\section*{Two-point resistance of resistor lattices}

\paragraph{Statement.}
Equal resistors $R_0$ join each node of a connected Bravais lattice to its $z$ nearest neighbours at displacements $\mathbf e$. All bonds are equivalent by symmetry and have unit length. The lattice is periodic with $M$ nodes; the infinite lattice is the limit of equal, growing periods. Define the Laplacian $L$ and its Green's function $g$ by
\begin{equation}\label{eq:g}
(Lg)(\mathbf r)\equiv z\,g(\mathbf r)-\sum_{\mathbf e}g(\mathbf r+\mathbf e)=\delta_{\mathbf r,\mathbf 0}-\frac1M,
\qquad \sum_{\mathbf r}g(\mathbf r)=0 .
\end{equation}
The resistance between nodes separated by $\mathbf r$ is
\begin{equation}\label{eq:R}
R(\mathbf r)=2R_0\,[g(\mathbf 0)-g(\mathbf r)],
\qquad R(\mathbf e)=\frac{2R_0}{z}\Bigl(1-\frac1M\Bigr),
\end{equation}
so $R(\mathbf e)\to2R_0/z$ as $M\to\infty$. On the infinite square lattice, with $r=|\mathbf r|$ and Euler's constant $\gamma$,
\begin{align}
R(n,n)&=\frac{2R_0}{\pi}\sum_{j=1}^{n}\frac1{2j-1},\label{eq:diag}\\
R(\mathbf r)&=\frac{R_0}{\pi}\Bigl(\ln r+\gamma+\frac32\ln2\Bigr)+o(1),\qquad r\to\infty.\label{eq:log}
\end{align}
The smallest $N\times N$ torus with four distinct neighbours per node has $N=3$, and
\begin{equation}\label{eq:nine}
R(1,0)=\frac49R_0,\qquad R(1,1)=\frac59R_0 .
\end{equation}

\paragraph{Proof of \eqref{eq:R}.}
Let a current $I$ enter at $\mathbf 0$ and leave at $\mathbf r$. Ohm's and Kirchhoff's laws give $(LV)(\mathbf s)=IR_0(\delta_{\mathbf s,\mathbf 0}-\delta_{\mathbf s,\mathbf r})$, solved by the potential $V(\mathbf s)=IR_0[g(\mathbf s)-g(\mathbf s-\mathbf r)]$. Since $g$ is even, $V(\mathbf 0)-V(\mathbf r)=2IR_0[g(\mathbf 0)-g(\mathbf r)]$. At the origin, \eqref{eq:g} reads $z[g(\mathbf 0)-g(\mathbf e)]=1-1/M$, which gives $R(\mathbf e)$.

\paragraph{Nine-node model.}
By symmetry $g$ takes three values: $g_0$ at the origin, $g_1$ at its four neighbours and $g_2$ at the four diagonal nodes. Equation \eqref{eq:g} becomes
\begin{equation}
4(g_0-g_1)=\frac89,\qquad 3g_1-g_0-2g_2=-\frac19,\qquad 2(g_2-g_1)=-\frac19,
\end{equation}
with $g_0+4g_1+4g_2=0$. Hence $g_0=2/9$, $g_1=0$ and $g_2=-1/18$, and \eqref{eq:R} yields \eqref{eq:nine}.

\paragraph{Infinite square lattice.}
Plane waves diagonalise $L$ with eigenvalues $\lambda=4-2\cos k_x-2\cos k_y$. Thus
\begin{equation}\label{eq:int}
\frac{R(\mathbf r)}{R_0}=\frac2M\sum_{\mathbf k\ne\mathbf 0}\frac{1-\cos\mathbf k\cdot\mathbf r}{\lambda}
\;\longrightarrow\;\frac1{2\pi^2}\int_{[-\pi,\pi]^2}\frac{1-\cos\mathbf k\cdot\mathbf r}{\lambda}\,d^2k ,
\end{equation}
the integrand being bounded, and continuous for $\mathbf k\ne\mathbf 0$. For $\mathbf r=(n,n)$ substitute $k_{x,y}=u\pm v$, which preserves averages of periodic functions. Then $\lambda=4(1-\cos u\cos v)$, the average of $1/\lambda$ over $v$ is $1/(4|\sin u|)$, and
\begin{equation}
\frac{R(n,n)}{R_0}=\frac1\pi\int_0^\pi\frac{\sin^2nu}{\sin u}\,du
=\frac1\pi\sum_{j=1}^n\int_0^\pi\sin[(2j-1)u]\,du ,
\end{equation}
which is \eqref{eq:diag}.

For large $r$, subtract from $1/\lambda$ the function equal to $1/k^2$ for $k=|\mathbf k|<1$ and zero elsewhere. The remainder is bounded, so by the Riemann--Lebesgue lemma it contributes a constant plus $o(1)$ to \eqref{eq:int}. The subtracted part contributes, with the Bessel function $J_0$,
\begin{equation}
\frac1\pi\int_0^r\frac{1-J_0(t)}{t}\,dt=\frac{\ln r}{\pi}+\text{const}+o(1).
\end{equation}
Neither constant depends on direction, so the diagonal fixes their sum. Inserting $\sum_{j=1}^n(2j-1)^{-1}=\frac12(\ln n+\gamma)+\ln2+o(1)$ and $n=r/\sqrt2$ into \eqref{eq:diag} gives \eqref{eq:log}.

\paragraph{Numerical comparison.}
A model square wiring mesh on a chip has point-like junctions and assumed resistivity $\rho=30\ \Omega\,\mathrm{nm}$, pitch $p=20\ \mu\mathrm m$, line width $w=500$~nm and thickness $d=200$~nm. Then $R_0=\rho p/(wd)=6\ \Omega$, and the model's resistances in ohms are:

\begin{center}
\begin{tabular}{cccc}
\hline
$\mathbf r$ & nine nodes & infinite lattice & logarithmic form \eqref{eq:log}\\
\hline
$(1,0)$ & 2.667 & 3.000 & 3.088\\
$(1,1)$ & 3.333 & 3.820 & 3.750\\
$(5,5)$ & 3.333 & 6.827 & 6.824\\
\hline
\end{tabular}
\end{center}

The nine-node resistance lies below the infinite-lattice value by the fraction $1/M=1/9$ at $(1,0)$ and by $1-5\pi/18=12.7\,\%$ at $(1,1)$. On the torus $(5,5)$ coincides with $(-1,-1)$, so its resistance repeats that at $(1,1)$. On the infinite lattice the resistance has grown, and the logarithmic form falls short of it by 0.046\,\%.

The plot below shows the exact infinite-lattice resistances at $(1,0)$ and along the diagonal $(n,n)$ against the distance $r$, on a logarithmic axis, for $R_0=6\ \Omega$. The straight line \eqref{eq:log} lies only 2.9\,\% above the exact value at the nearest neighbour, and the diagonal values approach it rapidly. They keep growing with $r$, whereas the nine-node resistance never exceeds $5R_0/9=3.333\ \Omega$, the horizontal line.

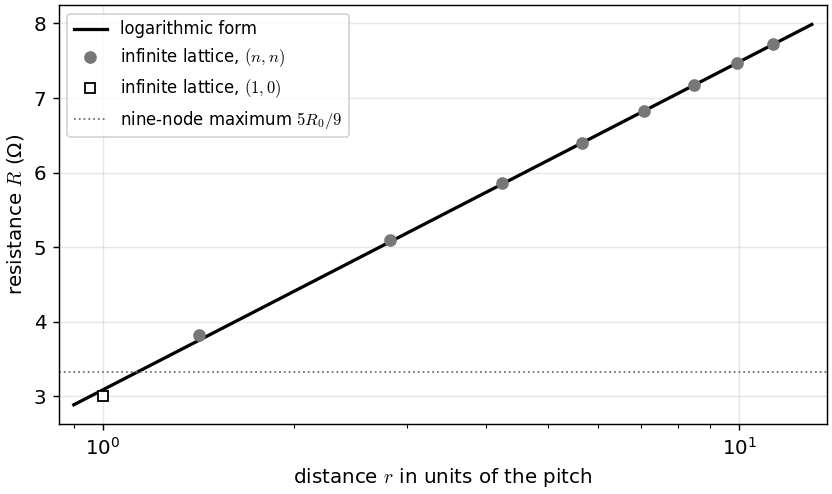

